Margin comments on the resistance of a sparse microbump layer

On the premises. Cylindrical bumps of radius a, height t and conductivity kb form a square lattice of pitch p ≫ a between two silicon dies of conductivity kSi, each much thicker than p. Conduction is steady and follows Fourier's law with constant conductivities. The underfill insulates, and the interfaces add no resistance. Each bump carries a heat flow Q. The area resistance R″ is the jump between the dies' deep, linear temperature profiles, extrapolated to their faces, divided by the mean flux Q/p².

On the smallest model. Take one bump between two half-spaces (a/p → 0), with its end faces made isothermal by perfectly conducting sheets. Describe the flux entering a die, at distance r < a from the axis, by one basis function, which integrates to Q:

q(r) = Q/[2πa√(a² − r²)].

On why one function suffices. A point source dQ on an insulated face raises the temperature at distance s by dQ/(2πkSi s). In polar coordinates centred on any point of the contact, the area element s ds dφ cancels the 1/s. Along a chord through that point, with signed coordinate s and ends s₁ and s₂,

a² − r² = (s − s₁)(s₂ − s),

so ∫ds/√(a² − r²) = π for every chord. Integrating over directions 0 ≤ φ < π gives the rise

θ = [1/(2πkSi)] [Q/(2πa)] π² = Q/(4kSi a).

This is the same at every point of the contact, as the sheet requires.

On the factor 2. Two such constrictions lie in series with the cylinder, so one bump has resistance R, with

R″ = p²R = p²[t/(πa²kb) + 1/(2kSi a)] = p²(t + t*)/(πa²kb),

t* = πa kb/(2kSi).

Constriction acts as an extra height t* and dominates for t < t*.

On the general statement. Without the sheets, R is a lower bound for the isolated bump, since adding a perfect conductor cannot raise a resistance. Uniform flux through the bump is an admissible trial flow, so Thomson's principle gives an upper bound. The chord integral now yields

θ(r) = [Q/(2π²kSi a²)] ∫ 2√(a² − r² sin²φ) dφ, 0 ≤ φ < π,

whose mean over the contact is 8Q/(3π²kSi a). The constriction term therefore grows by at most a factor 32/(3π²) = 1.081, and the crossover lies between t* and 1.081 t*.

On the neighbours. To leading order in a/p the other bumps are point sources at positions pn, with n a pair of integers. Subtracting the uniform flux, already counted in the linear profile, shifts each contact's rise by −CQ/(2πkSi p), where

C = ∫d²n/|n| − Σ 1/|n|.

The sum omits n = 0, and both terms share a smooth cutoff sent to infinity. Ewald summation gives C = 3.90. Thus R changes by −C/(πkSi p).

On the numbers. Model gold bumps joining a photonic die to silicon, treating both dies as bare silicon with kSi = 130 W/(m K) (compiled value, Ioffe Institute). Assume kb = 300 W/(m K), a = 5 µm, t = 10 µm and p = 100 µm. In this model the cylinder contributes 424 K/W and the two constrictions 769 K/W, so R″ = 11.9 mm² K/W. The height is below t* = 18.1 µm, and constriction supplies 64% of the total. Removing the sheets raises the isolated bump's resistance by at most 5.2%, while the neighbour term lowers R by 8.0%.

Compared with the cylinder alone, the bump with its two constrictions has an R″ higher by 7.69 mm² K/W at every height t, plotted here for a = 5 µm, p = 100 µm and the same conductivities. The cylinder's share overtakes this offset only at t*, so shortening the bump below t* can at most halve R″ in the smallest model. The upper bound without the sheets and the neighbour term shift the line far less, by +0.62 and −0.95 mm² K/W respectively.

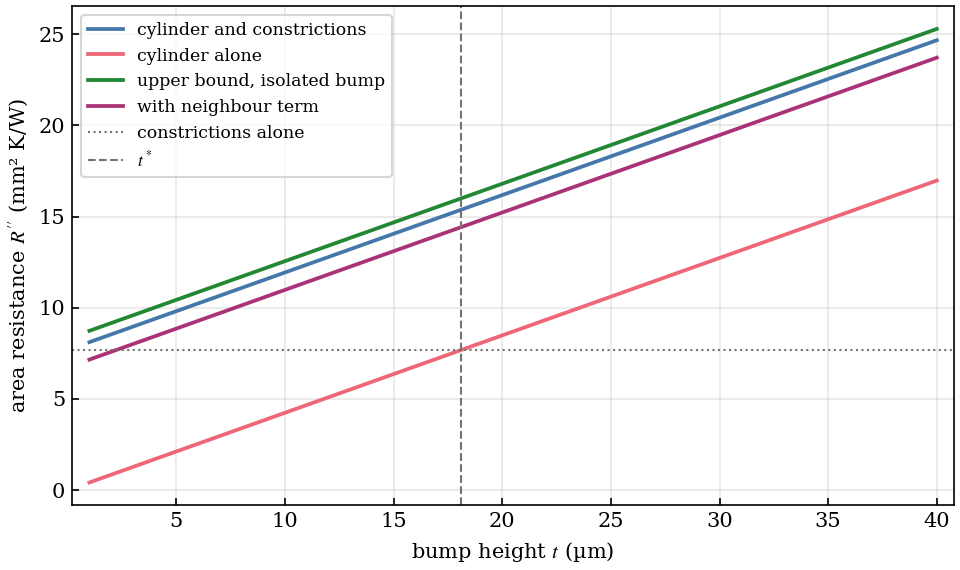

